\section{Oxide on the floor of a slot sealed by sputtering}

\subsection*{Problem}

A cavity slot with vertical walls and a flat floor has width $w=1\,\mu\mathrm{m}$ and depth $h=3\,\mu\mathrm{m}$. It is to be sealed with sputtered SiO$_2$. On the field, the flat surface far from the slot, the film grows at an assumed constant rate $R=0.5\,\mathrm{nm/s}$, so that the field thickness after a time $\tau$ is $s=R\tau$. The design allows at most $t_{\max}=50\,\mathrm{nm}$ of oxide at the centre of the floor. The deposition is described by a model with the following assumed premises, and all results are those of this model.

\begin{enumerate}
\item The slot is infinitely long and has the same cross-section everywhere along its length.
\item The arriving flux obeys the cosine law. The number of particles that cross a horizontal plane above the slot, per unit area and time, from the solid angle $d\Omega$ at the angle $\theta$ to the vertical is $(J_0/\pi)\cos\theta\,d\Omega$, where $J_0$ is the total flux on the field.
\item Particles fly in straight lines without collisions and stay where they first land. Each adds the same volume to the film, wherever it lands.
\item The overhangs at the mouth are two lips of vanishing thickness that lie in the plane of the original surface. Each lip advances horizontally at the growth rate of its vertical end face. The film above this plane casts no shadow.
\item The flux inside the slot is evaluated on the original floor and walls, and the film on these surfaces casts no shadow. Its thickness is the deposited volume per unit area of the original surface.
\end{enumerate}

\noindent
(a) Find the growth rate of a surface element that sees a given range of directions, and show that each lip advances at half the field rate.

\noindent
(b) Find the field thickness and the time at which the mouth pinches off.

\noindent
(c) Find the thickness at the centre of the floor at pinch-off, its limiting form for a deep slot, and the error of that form.

\noindent
(d) Find the thickness across the floor and down the walls, and verify that these films contain all the oxide that entered the slot.

\noindent
(e) Find the depth needed at the given width, and the width allowed at the given depth, to meet the limit $t_{\max}$.

\noindent
(f) Bound the thickness at the centre of the floor when the floor rises with its own film and the lips, still advancing at half the field rate, lie at any height between the original surface and the top of the field film.

\subsection*{Solution}

\paragraph{(a) Growth rate of a surface element.}
Let $x$ be the horizontal distance from the midplane of the slot, positive to the right, and let $z$ be the depth below the mouth. The walls are at $x=\pm w/2$ and the floor is at $z=h$. Let $\mathbf{u}$ be the unit vector that points from a surface element back along the path of an arriving particle. Its components across the slot, along the slot and upward are written as
\begin{equation}
\mathbf{u}=(\sin\varphi\cos\psi,\ \sin\psi,\ \cos\varphi\cos\psi),
\qquad d\Omega=\cos\psi\,d\psi\,d\varphi .
\end{equation}
Here $\psi$ is the angle between $\mathbf{u}$ and the plane of the cross-section, and $\varphi$ is the angle between the vertical and the projection of $\mathbf{u}$ on that plane, positive toward the right. The upper hemisphere corresponds to both angles running from $-\pi/2$ to $\pi/2$.

The factor $\cos\theta$ in premise 2 is the projection of a horizontal area on the plane perpendicular to $\mathbf{u}$. The flux per unit solid angle through an area perpendicular to $\mathbf{u}$ is therefore $J_0/\pi$ for every direction of the upper hemisphere, and flight without collisions preserves this value along any unobstructed line. Take an element whose outward normal $\mathbf{n}$ lies in the cross-section at the angle $\alpha$ to the vertical. From the solid angle $d\Omega$ it receives the flux $(J_0/\pi)\,\mathbf{n}\cdot\mathbf{u}\,d\Omega$, with
\begin{equation}
\mathbf{n}\cdot\mathbf{u}=\cos(\varphi-\alpha)\cos\psi .
\end{equation}

Because the slot is infinitely long, whether a direction is blocked depends on $\varphi$ and not on $\psi$. Let the open directions in front of the element be $\varphi_1<\varphi<\varphi_2$. By premise 3 the ratio $F$ of the local growth rate to the field rate equals the ratio of the local flux to $J_0$, so
\begin{equation}
\begin{split}
F&=\frac{1}{\pi}\int_{-\pi/2}^{\pi/2}\cos^2\psi\,d\psi
\int_{\varphi_1}^{\varphi_2}\cos(\varphi-\alpha)\,d\varphi\\
&=\frac12\left[\sin(\varphi_2-\alpha)-\sin(\varphi_1-\alpha)\right].
\end{split}
\label{eq:slot-general}
\end{equation}
For a horizontal element, $\alpha=0$, and for a vertical element facing right, $\alpha=\pi/2$, this becomes
\begin{equation}
F_{\mathrm{hor}}=\frac12(\sin\varphi_2-\sin\varphi_1),
\qquad
F_{\mathrm{ver}}=\frac12(\cos\varphi_1-\cos\varphi_2).
\label{eq:slot-two}
\end{equation}
The field sees the range $-\pi/2<\varphi<\pi/2$, for which $F_{\mathrm{hor}}=1$, as the definition of $J_0$ requires.

The end face of the left lip is vertical and faces right. The opposite lip lies in the same plane and has vanishing thickness, so it blocks no direction above the horizontal, however narrow the gap. The end face thus sees $0<\varphi<\pi/2$, and
\begin{equation}
F_{\mathrm{lip}}=\frac12\left(\cos 0-\cos\frac{\pi}{2}\right)=\frac12 .
\label{eq:slot-lip}
\end{equation}
By symmetry the same holds for the right lip. Each advances at $R/2=0.25\,\mathrm{nm/s}$.

\paragraph{(b) Pinch-off.}
At field thickness $s$ each lip projects a distance $s/2$ from its wall. The opening between the lips is centred on $x=0$ and has the width
\begin{equation}
a(s)=w-\frac{s}{2}-\frac{s}{2}=w-s,\qquad 0\le s\le w .
\label{eq:slot-gap}
\end{equation}
It vanishes at the field thickness $s_{\mathrm p}$ and the time $\tau_{\mathrm p}$ given by
\begin{equation}
s_{\mathrm p}=w=1\,\mu\mathrm{m},
\qquad
\tau_{\mathrm p}=\frac{w}{R}
=\frac{1000\,\mathrm{nm}}{0.5\,\mathrm{nm/s}}
=2000\,\mathrm{s}.
\end{equation}
Neither depends on the depth. For $s>w$ no line of flight reaches the interior, and the films inside the slot keep the thicknesses that they had at pinch-off.

\paragraph{(c) Thickness at the centre of the floor.}
Seen from the centre of the floor, the tips of the lips lie at the horizontal distances $\pm a/2$ and at the height $h$. The limiting angles satisfy
\begin{equation}
\sin\varphi_2=-\sin\varphi_1=\frac{a/2}{\sqrt{(a/2)^2+h^2}},
\end{equation}
and Eq.~\eqref{eq:slot-two} gives the relative growth rate
\begin{equation}
F_{\mathrm c}(a)=\frac{a}{\sqrt{a^2+4h^2}} .
\label{eq:slot-centre}
\end{equation}
While the field gains the thickness $ds$, the centre of the floor gains $dt_{\mathrm c}=F_{\mathrm c}\,ds$. Since $F_{\mathrm c}$ is a pure number, $t_{\mathrm c}$ has the unit of $s$. Equation~\eqref{eq:slot-gap} gives $ds=-da$, and integration from the bare floor at $a=w$ yields
\begin{equation}
t_{\mathrm c}(s)=\int_{w-s}^{w}\frac{a\,da}{\sqrt{a^2+4h^2}}
=\sqrt{w^2+4h^2}-\sqrt{(w-s)^2+4h^2}.
\label{eq:slot-history}
\end{equation}
At pinch-off, $s=w$, the bottom thickness $t_{\mathrm b}=t_{\mathrm c}(w)$ is
\begin{equation}
\boxed{\,t_{\mathrm b}=\sqrt{w^2+4h^2}-2h\,}
\label{eq:slot-result}
\end{equation}
for any positive $w$ and $h$ under premises 1 to 5. The rate $R$ does not appear, because the lips and the floor both grow in proportion to it. With the data of the problem,
\begin{equation}
\begin{split}
t_{\mathrm b}&=\sqrt{(1\,\mu\mathrm{m})^2+(6\,\mu\mathrm{m})^2}
-6\,\mu\mathrm{m}\\
&=6.0828\,\mu\mathrm{m}-6.0000\,\mu\mathrm{m}
=82.8\,\mathrm{nm}.
\end{split}
\end{equation}
The bottom coverage at pinch-off, defined as the ratio of $t_{\mathrm b}$ to the field thickness, is a function of the aspect ratio $h/w$:
\begin{equation}
\frac{t_{\mathrm b}}{s_{\mathrm p}}=\sqrt{1+\frac{4h^2}{w^2}}-\frac{2h}{w} .
\end{equation}
For $h/w=3$ it is $8.28\,\%$.

Equations~\eqref{eq:slot-gap}, \eqref{eq:slot-centre} and \eqref{eq:slot-history} give the following course of the deposition.
\begin{center}
\begin{tabular}{ccccc}
\hline
$s/w$ & $\tau$ (s) & $a$ (nm) & $F_{\mathrm c}$ & $t_{\mathrm c}$ (nm)\\
\hline
0 & 0 & 1000 & 0.1644 & 0\\
0.25 & 500 & 750 & 0.1240 & 36.1\\
0.50 & 1000 & 500 & 0.0830 & 62.0\\
0.75 & 1500 & 250 & 0.0416 & 77.6\\
1 & 2000 & 0 & 0 & 82.8\\
\hline
\end{tabular}
\end{center}
The floor has half of its final thickness when $\sqrt{a^2+4h^2}=2h+t_{\mathrm b}/2$. Solving for $a$ and using $s=w-a$ gives
\begin{equation}
s_{1/2}=w-\sqrt{2ht_{\mathrm b}+t_{\mathrm b}^2/4}=294\,\mathrm{nm},
\end{equation}
which is reached after $588\,\mathrm{s}$, or $29.4\,\%$ of the sealing time.

To obtain the limit of a deep slot, multiply and divide Eq.~\eqref{eq:slot-result} by the sum of its two terms:
\begin{equation}
t_{\mathrm b}=\frac{w^2}{\sqrt{w^2+4h^2}+2h}.
\label{eq:slot-rational}
\end{equation}
For $h\gg w$ the ratio of the denominator to $4h$ tends to one, so that
\begin{equation}
t_{\mathrm b}\simeq t_{\mathrm{deep}}=\frac{w^2}{4h}
=\frac{(1\,\mu\mathrm{m})^2}{12\,\mu\mathrm{m}}
=83.3\,\mathrm{nm}.
\label{eq:slot-deep}
\end{equation}
The denominator of Eq.~\eqref{eq:slot-rational} equals $4h+t_{\mathrm b}$. Hence $t_{\mathrm{deep}}$ exceeds $t_{\mathrm b}$, and its relative error is
\begin{equation}
\frac{t_{\mathrm{deep}}-t_{\mathrm b}}{t_{\mathrm b}}=\frac{t_{\mathrm b}}{4h}
<\frac{t_{\mathrm{deep}}}{4h}=\left(\frac{w}{4h}\right)^2.
\end{equation}
For this slot the error is $0.690\,\%$ and the bound is $0.694\,\%$.

The effect of the narrowing mouth follows from a comparison with the thickness $wF_{\mathrm c}(w)=164\,\mathrm{nm}$ that the floor would gain if its initial rate persisted until $s=w$. Equations~\eqref{eq:slot-centre} and \eqref{eq:slot-rational} give
\begin{equation}
\frac{t_{\mathrm b}}{wF_{\mathrm c}(w)}
=\frac{\sqrt{w^2+4h^2}}{\sqrt{w^2+4h^2}+2h}=0.503.
\end{equation}
This ratio tends to $1/2$ for a deep slot. In that limit $F_{\mathrm c}\simeq(w-s)/(2h)$ falls linearly from $w/(2h)$ to zero, and its mean value $w/(4h)$, multiplied by the closing thickness $w$, reproduces Eq.~\eqref{eq:slot-deep}.

\paragraph{(d) Floor, walls and volume balance.}
From a point of the floor at position $x$, the tips of the lips lie at the horizontal displacements $-a/2-x$ and $a/2-x$. Equation~\eqref{eq:slot-two} gives
\begin{equation}
F_{\mathrm f}(x,a)=\frac12\left[
\frac{a/2-x}{\sqrt{h^2+(a/2-x)^2}}+\frac{a/2+x}{\sqrt{h^2+(a/2+x)^2}}\right].
\end{equation}
The two terms, each with the factor $1/2$, are the derivatives of $\sqrt{h^2+(a/2\mp x)^2}$ with respect to $a$. Integration over $a$ from $0$ to $w$ therefore gives the floor profile at pinch-off,
\begin{equation}
t_{\mathrm f}(x)=\sqrt{h^2+(w/2-x)^2}+\sqrt{h^2+(w/2+x)^2}-2\sqrt{h^2+x^2}.
\label{eq:slot-floor}
\end{equation}
At $x=0$ this reduces to Eq.~\eqref{eq:slot-result}. At the foot of either wall it gives
\begin{equation}
t_{\mathrm f}(\pm w/2)=h+\sqrt{h^2+w^2}-\sqrt{4h^2+w^2}=79.5\,\mathrm{nm},
\end{equation}
which is $3.9\,\%$ below the value at the centre.

From a point of the left wall at depth $z$, the tip of the near lip lies at the horizontal distance $s/2$ and that of the far lip at $w-s/2$. A tip at the horizontal distance $v$ is seen at an angle with $\cos\varphi=z/\sqrt{z^2+v^2}$, so the second of Eqs.~\eqref{eq:slot-two} gives
\begin{equation}
F_{\mathrm w}(z,s)=\frac12\left[
\frac{z}{\sqrt{z^2+s^2/4}}-\frac{z}{\sqrt{z^2+(w-s/2)^2}}\right].
\label{eq:slot-wallrate}
\end{equation}
Integrate over $s$ from $0$ to $w$, substituting $v=s/2$ in the first term and $v=w-s/2$ in the second. The thickness on either wall at pinch-off is
\begin{equation}
\begin{split}
t_{\mathrm w}(z)&=\int_0^{w/2}\frac{z\,dv}{\sqrt{z^2+v^2}}
-\int_{w/2}^{w}\frac{z\,dv}{\sqrt{z^2+v^2}}\\
&=z\left[2\operatorname{arsinh}\frac{w}{2z}-\operatorname{arsinh}\frac{w}{z}\right].
\end{split}
\label{eq:slot-wall}
\end{equation}
It is $198\,\mathrm{nm}$ at $z=w/4$, $81.1\,\mathrm{nm}$ at $z=w$ and $13.1\,\mathrm{nm}$ at $z=h$.

The bracket in Eq.~\eqref{eq:slot-wallrate} cannot exceed one, so at field thickness $s$ the wall film is at most $s/2$ thick and lies beneath the lip, in the region $|x|\ge a/2$. The lines from the centre of the floor to the opening lie in $|x|<a/2$. The wall film thus cuts none of them, in agreement with the use of premise 5 in part (c).

For the balance, let $Q$ denote a volume of oxide per unit length of slot, which has the unit of an area. The opening is a horizontal surface that sees the whole upper hemisphere, so it admits $dQ=a\,ds$. Up to pinch-off it admits
\begin{equation}
Q_{\mathrm{in}}=\int_0^w(w-s)\,ds=\frac{w^2}{2}=0.500\,\mu\mathrm{m}^2 .
\end{equation}
The integrals of Eqs.~\eqref{eq:slot-floor} and \eqref{eq:slot-wall} are expressed through the two functions
\begin{equation}
\begin{split}
\Phi(b)&=\int_0^b\sqrt{h^2+v^2}\,dv
=\frac{b}{2}\sqrt{h^2+b^2}+\frac{h^2}{2}\operatorname{arsinh}\frac{b}{h},\\
\Lambda(b)&=\int_0^h z\operatorname{arsinh}\frac{b}{z}\,dz
=\frac{h^2}{2}\operatorname{arsinh}\frac{b}{h}+\frac{b}{2}\left(\sqrt{h^2+b^2}-b\right),
\end{split}
\end{equation}
both obtained by integration by parts for $b>0$. They are related by $\Lambda(b)=\Phi(b)-b^2/2$. Across the floor, each of the first two roots in Eq.~\eqref{eq:slot-floor} integrates to $\Phi(w)$ and the third to $2\Phi(w/2)$. The floor and the two walls therefore hold
\begin{equation}
\begin{split}
Q_{\mathrm f}&=\int_{-w/2}^{w/2}t_{\mathrm f}\,dx=2\left[\Phi(w)-2\Phi(w/2)\right]=0.0817\,\mu\mathrm{m}^2,\\
Q_{\mathrm w}&=2\int_0^h t_{\mathrm w}\,dz=2\left[2\Lambda(w/2)-\Lambda(w)\right]=0.4183\,\mu\mathrm{m}^2 .
\end{split}
\end{equation}
In the sum the terms in $\Phi$ cancel, leaving
\begin{equation}
Q_{\mathrm f}+Q_{\mathrm w}=2\left[-\left(\frac{w}{2}\right)^2+\frac{w^2}{2}\right]
=\frac{w^2}{2}=Q_{\mathrm{in}} .
\end{equation}
The films account for all the oxide that entered. The floor receives $16.3\,\%$ of it and the walls $83.7\,\%$, and the mean thickness on the floor is $Q_{\mathrm f}/w=81.7\,\mathrm{nm}$.

\paragraph{(e) Meeting the limit.}
The thickness $t_{\mathrm b}=82.8\,\mathrm{nm}$ exceeds the allowed $50\,\mathrm{nm}$. Adding $2h$ to both sides of Eq.~\eqref{eq:slot-result} and squaring gives
\begin{equation}
w^2=t_{\mathrm b}^2+4ht_{\mathrm b}.
\end{equation}
The thickness $t_{\mathrm b}$ increases with $w$, by Eq.~\eqref{eq:slot-result}, and decreases with $h$, by Eq.~\eqref{eq:slot-rational}. At the given width the limit is therefore met for
\begin{equation}
h\ge h_{\min}=\frac{w^2-t_{\max}^2}{4t_{\max}}
=\frac{(1\,\mu\mathrm{m})^2-(0.050\,\mu\mathrm{m})^2}{0.20\,\mu\mathrm{m}}
=4.99\,\mu\mathrm{m},
\end{equation}
and at the given depth it is met for
\begin{equation}
w\le w_{\max}=\sqrt{t_{\max}^2+4ht_{\max}}=0.776\,\mu\mathrm{m}.
\end{equation}
Deepening the slot leaves the sealing time at $2000\,\mathrm{s}$. Narrowing it to $w_{\max}$ shortens that time to $w_{\max}/R=1552\,\mathrm{s}$.

\paragraph{(f) Rising floor and raised lips.}
Now relax the last two premises as the question specifies. The opening still follows Eq.~\eqref{eq:slot-gap}, the two lips share a common height, and their tips are still taken to bound the view from the centre of the floor. The surface of the floor film is horizontal there by symmetry. Let $D(s)$ be the height of the lips above this surface, and let $t_*$ be the thickness at the centre at pinch-off. Equation~\eqref{eq:slot-centre} holds with $D$ in place of $h$, so
\begin{equation}
t_*=\int_0^w\frac{a/2}{\sqrt{(a/2)^2+D(s)^2}}\,ds,\qquad a=w-s .
\label{eq:slot-moving}
\end{equation}
The integrand is at most one, which gives $t_*\le w$. Take $h>w$, as in the data. The floor rises by at most $t_*$ and the lips by at most $w$, so that
\begin{equation}
0<h-t_*\le D(s)\le h+w .
\end{equation}
The integrand decreases as $D$ increases. Replacing $D$ by each of its constant bounds and integrating as in part (c) gives
\begin{equation}
\sqrt{w^2+4(h+w)^2}-2(h+w)\le t_*\le\sqrt{w^2+4(h-t_*)^2}-2(h-t_*).
\label{eq:slot-bounds}
\end{equation}
The right-hand inequality contains $t_*$ on both sides. Adding $2(h-t_*)$ leaves the positive quantity $2h-t_*$ on its left, and squaring gives
\begin{equation}
3t_*^2-4ht_*+w^2\ge0 .
\end{equation}
Thus $t_*$ cannot lie between the roots
\begin{equation}
t_\pm=\frac{2h\pm\sqrt{4h^2-3w^2}}{3}.
\end{equation}
For $h>w$ the larger root exceeds $w$, whereas $t_*\le w$. It follows that $t_*\le t_-$, and together with the left-hand inequality of Eq.~\eqref{eq:slot-bounds} the data give
\begin{equation}
62.3\,\mathrm{nm}\le t_*\le 85.1\,\mathrm{nm}.
\end{equation}
The lower bound exceeds $t_{\max}$, so the given slot fails the design limit for every lip height in the stated range. If the lips stay in the original plane, then $D\le h$, and Eq.~\eqref{eq:slot-moving} gives $t_{\mathrm b}\le t_*\le t_-$. The rise of the floor by itself therefore increases the result of part (c) by at most $2.9\,\%$.

Written as $t_-=w^2/\bigl(2h+\sqrt{4h^2-3w^2}\bigr)$, the upper bound is seen to decrease with depth. It equals $t_{\max}$ when $3t_{\max}^2-4ht_{\max}+w^2=0$. At the given width, a depth
\begin{equation}
h\ge\frac{w^2+3t_{\max}^2}{4t_{\max}}=h_{\min}+t_{\max}=5.04\,\mu\mathrm{m}
\end{equation}
therefore keeps the oxide at the centre of the floor within $50\,\mathrm{nm}$, with the rising floor included and for every lip height in the stated range.

The two bounds on $t_*$ close in on $t_{\mathrm b}$ as the slot deepens, so the rise of the floor and the height of the lips matter little in a deep slot. The plot shows them with $t_{\mathrm b}$ and its deep-slot form $w^2/(4h)$ against the depth, on logarithmic axes and at the fixed width $w=1\,\mu\mathrm{m}$. All four curves lie above $t_{\max}=50\,\mathrm{nm}$ at the given depth of $3\,\mu\mathrm{m}$; $t_{\mathrm b}$ falls to this limit at $h_{\min}=4.99\,\mu\mathrm{m}$ and the upper bound only slightly later, at $5.04\,\mu\mathrm{m}$.

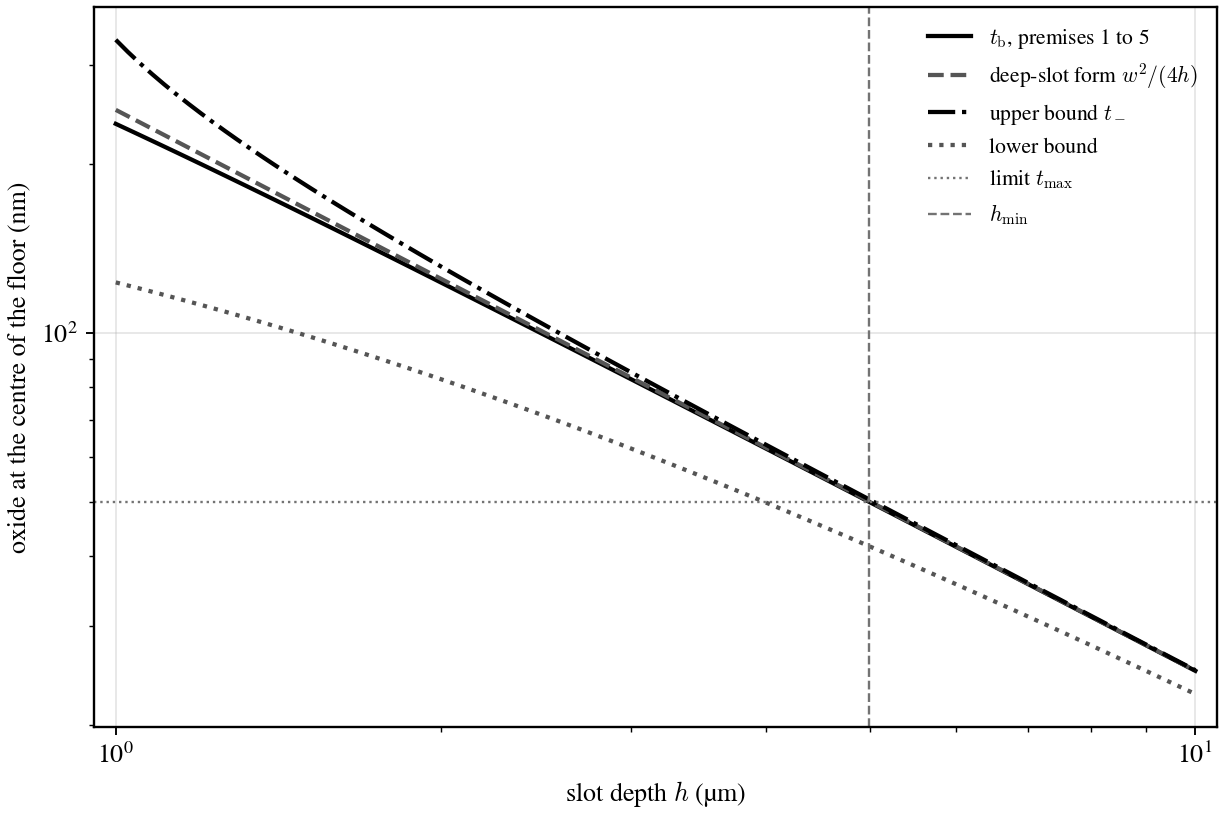

